\paragraph{At ``take the two-band Dirac Hamiltonian''.}
The conventions first. Units are SI, the electron charge is $-e$ with $e>0$, and energies are counted from the middle of the gap. A \emph{flavour} is one combination of spin and valley, and the valley index is $\tau=\pm1$. To first order in $\mathbf k$, measured from the valley centre, the $k\cdot p$ Hamiltonian of one flavour is
\begin{equation}
H_\tau(\mathbf k)=\hbar v\,(\tau k_x\sigma_x+k_y\sigma_y)+\frac{\Delta}{2}\,\sigma_z ,
\qquad v>0,\quad \Delta\ge 0 .
\label{eq:H}
\end{equation}
The premises are: independent electrons, a clean sheet of zero thickness, no coupling between flavours, a classical monochromatic field at normal incidence, and a response of first order in that field. The photon energy satisfies $\hbar\omega>\Delta$. Until the comment on occupation, the lower band is full and the upper band is empty.

The Pauli matrices anticommute and square to one, so
\begin{equation}
H_\tau^2=E^2\,\mathbf 1,\qquad E(k)=\sqrt{(\hbar v k)^2+\Delta^2/4}.
\label{eq:E}
\end{equation}
The trace of $H_\tau$ is zero, hence the two eigenvalues are $+E$ and $-E$. With the unit vector $\mathbf u=(\tau\hbar vk_x,\ \hbar vk_y,\ \Delta/2)/E$ the Hamiltonian reads $H_\tau=E\,\mathbf u\cdot\boldsymbol\sigma$. The projectors on the upper state $|c\rangle$ and the lower state $|v\rangle$ are $P_c=(1+\mathbf u\cdot\boldsymbol\sigma)/2$ and $P_v=(1-\mathbf u\cdot\boldsymbol\sigma)/2$.

\paragraph{At ``the light couples through $v\sigma$''.}
In the envelope picture a vector potential enters by $\mathbf k\to\mathbf k+e\mathbf A/\hbar$, the sign being that of a charge $-e$. Since (\ref{eq:H}) is linear in $\mathbf k$, the substitution produces one extra term and no term in $A^2$:
\begin{equation}
H'=e v\,(\tau A_x\sigma_x+A_y\sigma_y).
\label{eq:Hp}
\end{equation}
This is $e\mathbf A$ times the velocity operator $\hbar^{-1}\partial H_\tau/\partial\mathbf k$. The coupling matrix element is therefore fixed by the same parameter $v$ that fixes the band slope, and this link will remove $v$ from the answer.

\paragraph{At ``transitions are vertical''.}
A plane wave at normal incidence has no wave vector in the plane of the sheet, so $\mathbf A$ is uniform over the sheet and $H'$ conserves $\mathbf k$. At each $\mathbf k$ there are two states of a given flavour. A process that absorbs $\hbar\omega>0$ must change the energy, so it leads from $|v\rangle$ to $|c\rangle$ at the same $\mathbf k$. Under the stated premises there is consequently no absorption within a single band, even when that band is partly filled.

\paragraph{At ``insert the field amplitude''.}
Take light polarised along $x$, with $A_x=A_0\cos\omega t$ at the sheet. Then $E_x=-\partial A_x/\partial t$ has the amplitude $E_0=\omega A_0$. The cosine splits into two exponentials of weight one half,
\begin{equation}
H'=\frac{e v\tau A_0}{2}\,\sigma_x\left(e^{-i\omega t}+e^{i\omega t}\right),
\end{equation}
and the part with $e^{-i\omega t}$ drives absorption. Fermi's golden rule, applied to a weak field and a continuum of $\mathbf k$, gives the transition rate per unit area
\begin{equation}
\Gamma=\frac{2\pi}{\hbar}\left(\frac{e v A_0}{2}\right)^{2}
\int\!\frac{d^2k}{(2\pi)^2}\,\bigl|\langle c|\sigma_x|v\rangle\bigr|^2\,\delta(2E-\hbar\omega).
\label{eq:rate}
\end{equation}
The valley sign has disappeared from the prefactor because $\tau^2=1$.

\paragraph{At ``the matrix element averages to\dots''.}
No explicit spinors are needed. Insert $|c\rangle\langle c|=1-|v\rangle\langle v|$ and use $\sigma_x^2=1$:
\begin{equation}
\bigl|\langle c|\sigma_x|v\rangle\bigr|^2
=\langle v|\sigma_x^2|v\rangle-\langle v|\sigma_x|v\rangle^2
=1-u_x^2 .
\label{eq:M}
\end{equation}
The last step uses $\langle v|\boldsymbol\sigma|v\rangle=-\mathbf u$. On a circle of constant $k$ the component $u_z$ is fixed, and $u_x^2$ averages to half of $u_x^2+u_y^2=1-u_z^2$. Hence
\begin{equation}
\bigl\langle 1-u_x^2\bigr\rangle_{\rm circle}=\frac{1+u_z^2}{2}.
\end{equation}
The delta function sets $E=\hbar\omega/2$, so that $u_z=\Delta/(2E)=\Delta/(\hbar\omega)$ and
\begin{equation}
\overline{M^2}=\frac12\left[1+\frac{\Delta^2}{(\hbar\omega)^2}\right].
\label{eq:Mav}
\end{equation}
For $\Delta=0$ the average is one half: a state whose $\mathbf k$ lies along the polarisation has $u_x^2=1$ and does not absorb, while a state with $\mathbf k$ perpendicular to it absorbs with full weight.

\paragraph{At ``the joint density of states is\dots''.}
The factor of two inside $\delta(2E-\hbar\omega)$ is handled safely by counting. The states of one flavour with $2E<\hbar\omega$ fill a disc in $\mathbf k$ space. Their number per unit area is the disc area divided by $(2\pi)^2$,
\begin{equation}
N(\hbar\omega)=\frac{\pi k^2}{(2\pi)^2}=\frac{(\hbar\omega)^2-\Delta^2}{16\pi\,(\hbar v)^2},
\end{equation}
where $k^2$ follows from (\ref{eq:E}) with $E=\hbar\omega/2$. The joint density of states is the derivative with respect to the transition energy:
\begin{equation}
J=\int\!\frac{d^2k}{(2\pi)^2}\,\delta(2E-\hbar\omega)
=\frac{dN}{d(\hbar\omega)}=\frac{\hbar\omega}{8\pi\,(\hbar v)^2},
\qquad \hbar\omega>\Delta .
\label{eq:J}
\end{equation}
Above threshold the gap has dropped out of $J$. It survives in the matrix element (\ref{eq:Mav}) and in the position of the threshold.

\paragraph{At ``collecting factors''.}
Each transition takes $\hbar\omega$ from the field. The absorbed power per unit area is
\begin{equation}
P=\hbar\omega\,\frac{2\pi}{\hbar}\,\frac{e^2v^2A_0^2}{4}\,\overline{M^2}\,J
=\frac{e^2E_0^2}{32\hbar}\left[1+\frac{\Delta^2}{(\hbar\omega)^2}\right].
\label{eq:P}
\end{equation}
The $v^2$ of the coupling has cancelled the $v^{-2}$ of the joint density of states. One power of $\omega$ from the photon energy and one from $J$ have combined with $A_0^2$ into $E_0^2$.

Here \emph{absorbance} means the absorbed power per area divided by the incident intensity. For a sheet in vacuum, the absorbance to first order in the sheet's response is obtained by taking the field at the sheet to be the incident field, whose mean intensity is $\varepsilon_0cE_0^2/2$. With $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$ the absorbance per flavour becomes
\begin{equation}
a_1=\frac{2P}{\varepsilon_0cE_0^2}
=\frac{\pi\alpha}{4}\left[1+\frac{\Delta^2}{(\hbar\omega)^2}\right],
\qquad \hbar\omega>\Delta,
\label{eq:a1}
\end{equation}
and $a_1=0$ for $\hbar\omega<\Delta$. Four massless flavours add up to
\begin{equation}
a=4\times\frac{\pi\alpha}{4}=\pi\alpha ,
\label{eq:pialpha}
\end{equation}
which is 2.29 \%. The result is universal in this sense: neither the velocity nor the photon energy is left in it.

\paragraph{At ``near the band edge use the effective mass''.}
Expanding (\ref{eq:E}) for small $k$ and $\Delta>0$ gives $E\simeq\Delta/2+\hbar^2k^2/(2m)$ with
\begin{equation}
m=\frac{\Delta}{2v^2}
\end{equation}
for both carriers. The transition energy is then $\Delta+\hbar^2k^2/m$, and the same counting yields $J=m/(4\pi\hbar^2)=\Delta/(8\pi\hbar^2v^2)$, which is (\ref{eq:J}) at $\hbar\omega=\Delta$. At the edge $\mathbf u$ points along $z$, so every matrix element (\ref{eq:M}) equals one instead of averaging to one half. The absorbance per flavour thus starts with a step of height $\pi\alpha/2$, twice the massless value, and falls towards $\pi\alpha/4$ as $\hbar\omega/\Delta$ grows. The mass has cancelled at the step for the same reason that $v$ cancelled in (\ref{eq:P}).

\paragraph{At ``for circular light the valleys differ''.}
Let $\mathbf A=(A_0/\sqrt2)(\cos\omega t,\ \eta\sin\omega t)$ with $\eta=\pm1$, which carries the same intensity as before. The absorbing part of (\ref{eq:Hp}) now contains $(\tau\sigma_x+i\eta\sigma_y)/\sqrt2$ in place of $\tau\sigma_x$. For $\tau\eta=1$ this is, up to a sign, $\sqrt2\,|{\uparrow}\rangle\langle{\downarrow}|$, with the arrows denoting the eigenstates of $\sigma_z$. The projectors give $|\langle c|{\uparrow}\rangle|^2=|\langle{\downarrow}|v\rangle|^2=(1+u_z)/2$. For $\tau\eta=-1$ the arrows are exchanged and $u_z$ changes sign. The squared element is therefore $(1+\tau\eta u_z)^2/2$, and
\begin{equation}
a_1^{(\eta)}=\frac{\pi\alpha}{4}\left[1+\tau\eta\,\frac{\Delta}{\hbar\omega}\right]^2 .
\end{equation}
The mean over $\eta=\pm1$ is (\ref{eq:a1}), because the terms linear in $\Delta$ cancel. If both valleys have the same sign of the mass term, as in (\ref{eq:H}), the mean over $\tau$ at fixed $\eta$ gives the same value.

The absorbance per flavour is plotted against $\hbar\omega/\Delta$ from the threshold upwards, for linear and circular light on a sheet in vacuum with a full lower and an empty upper band. At the edge a flavour with $\tau\eta=1$ absorbs 2.29 \% of the circular light and one with $\tau\eta=-1$ absorbs nothing, while the curve for linear light starts midway between them. As the photon energy grows, all three curves approach the massless value $\pi\alpha/4$, and the contrast between the valleys fades.

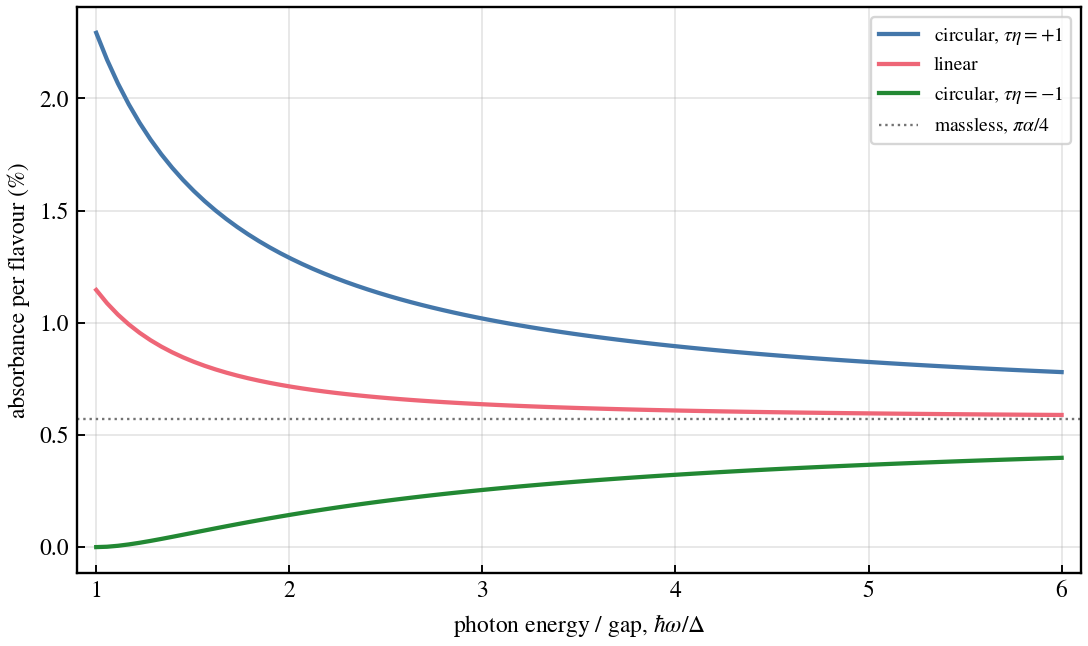

\paragraph{At ``if the states are occupied''.}
Upward transitions need a filled lower and an empty upper state; stimulated downward transitions need the reverse and have the same squared matrix element. The net rate carries the factor $f_v(1-f_c)-f_c(1-f_v)=f_v-f_c$. At resonance the two energies are $\mp\hbar\omega/2$ for every direction of $\mathbf k$, so for occupations that depend only on energy the factor comes out of the integral in (\ref{eq:rate}). For Fermi functions with chemical potential $\mu$ and temperature $T$,
\begin{equation}
g=f_v-f_c=\frac{\sinh y}{\cosh y+\cosh(\mu/k_BT)},\qquad y=\frac{\hbar\omega}{2k_BT}.
\label{eq:g}
\end{equation}
As $T\to0$ this tends to 1 for $\hbar\omega>2|\mu|$ and to 0 for $\hbar\omega<2|\mu|$.

\paragraph{At ``on a substrate multiply by $4/(1+n)^2$''.}
The band calculation fixes the power absorbed for a given field \emph{at the sheet}. Writing it as $P=\tfrac12\,\mathrm{Re}\,\sigma\,|E_0|^2$ defines the real part of the sheet conductivity $\sigma$. It is convenient to use the dimensionless quantity $s=\sigma/(\varepsilon_0c)$. Comparison with (\ref{eq:a1}) shows that for four equal flavours
\begin{equation}
\mathrm{Re}\,s=\pi\alpha\,g\left[1+\frac{\Delta^2}{(\hbar\omega)^2}\right].
\label{eq:s}
\end{equation}

What remains is classical optics. Let light arrive from a lossless medium of index $n_1$ and leave into a lossless half-space of index $n_2$, both non-magnetic, with the sheet at the boundary. Call the reflected and transmitted field amplitudes $r$ and $t$, in units of the incident one. The tangential electric field is continuous, and the magnetic field jumps by the sheet current:
\begin{equation}
1+r=t,\qquad n_1(1-r)-n_2t=s\,t .
\end{equation}
Eliminating $r$ gives
\begin{equation}
t=\frac{2n_1}{n_1+n_2+s}.
\label{eq:t}
\end{equation}
The incident intensity is $n_1\varepsilon_0c/2$ times the squared incident amplitude, so the absorbed fraction is
\begin{equation}
a=\frac{\mathrm{Re}\,s\,|t|^2}{n_1}=\frac{4n_1\,\mathrm{Re}\,s}{|n_1+n_2+s|^2}.
\label{eq:a}
\end{equation}
Since $\sigma$ is proportional to $e^2$ at fixed band parameters and occupation, $s$ is of first order in $\alpha$ wherever it is finite. To that order $s$ may be dropped from the denominator:
\begin{equation}
a\simeq\frac{4n_1}{(n_1+n_2)^2}\,\mathrm{Re}\,s .
\label{eq:afirst}
\end{equation}
The cases follow at once.
\begin{itemize}
\item Sheet on a substrate, light from vacuum ($n_1=1$, $n_2=n$): the factor is $4/(1+n)^2$, the square of the field $2/(1+n)$ at the bare surface.
\item Sheet embedded in one medium ($n_1=n_2=n$): the factor is $1/n$. The field at the bare boundary is the incident one, but the same field carries $n$ times the intensity.
\item Sheet on a substrate, light from inside the substrate ($n_1=n$, $n_2=1$): the factor is $4n/(1+n)^2$.
\end{itemize}
For $\mathrm{Re}\,s\ge0$ the denominator in (\ref{eq:a}) is at least $(n_1+n_2)^2$, whatever the imaginary part of $s$. The first-order value (\ref{eq:afirst}) is therefore an upper bound on (\ref{eq:a}).

\paragraph{At ``the transmission drops by the absorbance''.}
In vacuum this holds to first order; on a substrate it does not. For real $s$ and light from vacuum the transmitted fraction is $\mathcal T=n|t|^2$, and (\ref{eq:t}) gives
\begin{equation}
-\frac{\delta\mathcal T}{\mathcal T}=\frac{2s}{1+n},\qquad
-\delta\mathcal T=\frac{8ns}{(1+n)^3},\qquad
\delta\mathcal R=\frac{4(n-1)s}{(1+n)^3},
\label{eq:contrast}
\end{equation}
where $\mathcal R=r^2$ is the reflected fraction. The sheet changes the reflection as well, and the balance $-\delta\mathcal T-\delta\mathcal R=4s/(1+n)^2$ restores the absorbance.

\paragraph{At ``example: graphene on SiC''.}
The sheet is a model of graphene with four flavours of the bands (\ref{eq:H}), an assumed gap $\Delta=$ 0.2 eV and an assumed chemical potential $\mu=$ 0.4 eV. The temperature is 300 K, and light of $\hbar\omega=$ 1.5 eV arrives from vacuum. This photon energy lies below the 4H-SiC band gap of 3.26 eV (compiled value, Deguchi 2016), so one photon cannot lift an electron from the filled valence band to the empty conduction band of the substrate. Other losses there are set to zero, and the substrate is modelled as a half-space with an assumed real index $n=$ 2.6 for fields in the plane of the sheet.

The gap factor in (\ref{eq:s}) is 1.018. The photon energy exceeds $2\mu$, and the occupation factor (\ref{eq:g}) falls short of 1 by 1.3 × 10⁻⁶. Hence $\mathrm{Re}\,s$ is 2.33 \%, which is also the first-order absorbance of the same sheet in vacuum. The substrate multiplies it by $4/(1+n)^2=$ 0.309, so that
\begin{equation}
a\simeq\frac{4\pi\alpha\,g}{(1+n)^2}\left[1+\frac{\Delta^2}{(\hbar\omega)^2}\right]
\end{equation}
amounts to 0.720 \%. Keeping $s$ in the denominator of (\ref{eq:a}), with its imaginary part set to zero, gives 0.711 \%, below the first-order bound as required. With the same real $s$, (\ref{eq:contrast}) predicts a relative drop in transmission into the substrate of 1.30 \%, which is larger than the absorbance. Embedded in a medium of the same index, the sheet would absorb 0.897 \% to first order. These values belong to the model with its assumed gap, chemical potential and index.